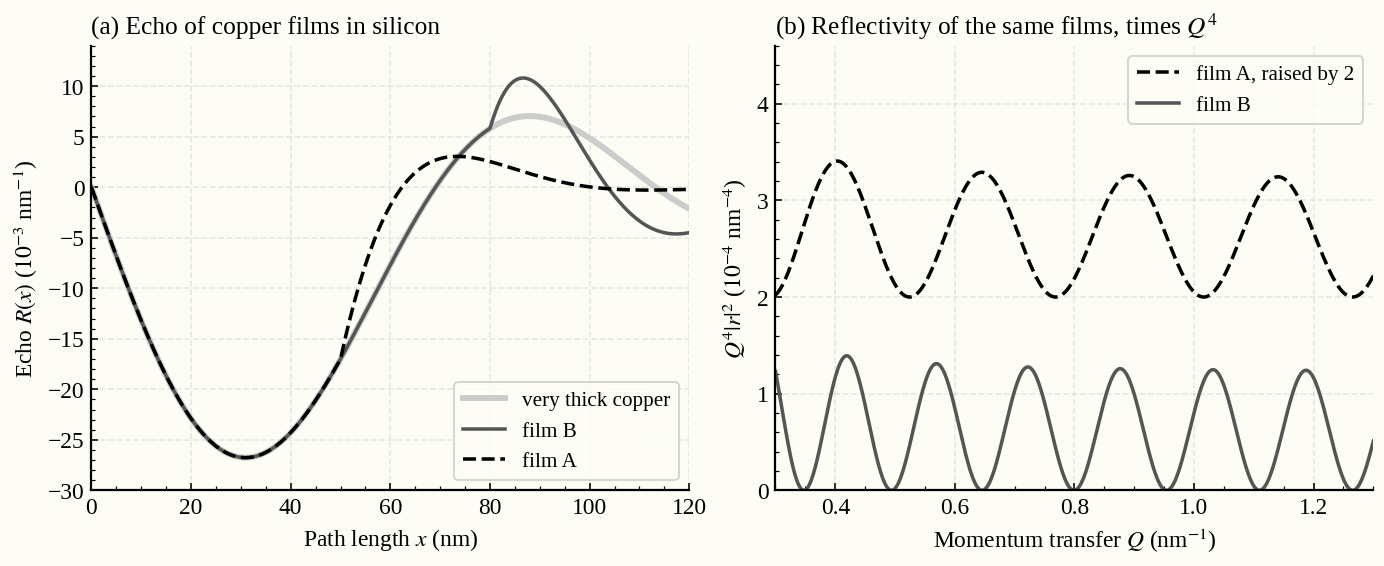

The shared minimum near $x = 31$ nm isn't an interface 15 nm down in both films. The light grey curve has the same minimum, and it belongs to uniform copper with no back face in range. What you found is the response of the front face and the copper behind it. It lets you estimate something neither panel plots: the critical momentum transfer $Q_c$, below which thick copper in silicon reflects totally. Panel (b) starts above it.

**What marks an interface here**

$R(x)$ is the Fourier transform of the complex reflection amplitude $r$, and $x$ counts the path down and back. In this calculation the faces are perfectly sharp and absorption is left out, so each face shows up as a sudden change of slope. Follow the dashed and dark grey curves to the points where they leave the light grey one. Each has a corner there, and half its $x$ is the film thickness. The minimum at 31 nm is smooth.

**Why the front face echoes for so long**

Let $V = 4\pi\,\Delta\rho$, where $\Delta\rho$ is the scattering-length density of copper minus that of silicon. Single scattering from uniform copper would give a straight line, $R = -Vx/4$. The curve follows it only at the start, then bends away as multiple scattering inside the copper builds up. For a half-space the full result is

$$R(x) = -\frac{2J_2(\sqrt V\,x)}{x},$$

with $J_2$ the Bessel function. The horizontal scale is therefore set by $1/\sqrt V$, and since $Q_c = 2\sqrt V$, stretching the curve along $x$ is the same as lowering the critical edge.

**Estimate 1: from the echo**

The first positive zero of $J_2$ is at 5.136. Read the place $x_0$ where the light grey curve first rises through zero (film B lies on top of it there). Then

$$Q_c = \frac{2\times 5.136}{x_0} = \frac{10.27}{x_0}.$$

Don't use the dashed curve for this. Film A's back face has already contributed before the crossing, which moves it to about 62 nm and would give 0.166 nm⁻¹. The method needs a film thicker than $x_0/2$, so that the zero arrives before the first news from the back.

**Estimate 2: from the fringes**

Well above the edge, the fringe maxima of a film with sharp faces approach a height $P = 4V^2 = Q_c^4/4$, whatever the thickness. That is why the two films have nearly equal maxima at the right of panel (b), once you take off the offset of 2 from film A. The last maximum of film B is at about $1.24\times10^{-4}$ nm⁻⁴, so

$$Q_c \approx (4P)^{1/4} = (4.96\times10^{-4})^{1/4} \approx 0.149\ \text{nm}^{-1}.$$

Your value from $x_0$ should agree with this to within the reading error. The maxima are still sinking slightly towards their limit, but the fourth root makes that harmless: a height 2 % too large raises $Q_c$ by only 0.5 %.

**Which one to trust with real data**

The two routes have different weaknesses. The fringe height needs no phase, but it does need an absolute reflectivity scale and sharp faces. Gaussian roughness $\sigma$ at both faces multiplies the maxima by about $e^{-Q^2\sigma^2}$. With $\sigma = 1$ nm, the one near $Q = 1.2$ nm⁻¹ drops to a quarter of its height, and $Q_c$ comes out 30 % low.

The zero crossing hardly notices such roughness, nor does it care about a constant real scale factor on $r$. But you need the phase to construct $R(x)$ at all, and the data must extend below the critical edge, where this slow part of the echo largely originates.

If the two estimates disagree, the shape of the fringes helps to tell you why. A wrong scale leaves the maxima levelling off, but at the wrong height. Roughness makes them keep sinking as $Q$ grows, and coarse resolution lowers them while lifting the minima off zero.

If you want the material contrast instead, use

$$\Delta\rho = \frac{Q_c^2}{16\pi}.$$

So the minimum you noticed does carry information about the sample, but about how strongly copper repels the neutron relative to silicon. The depths are in the corners.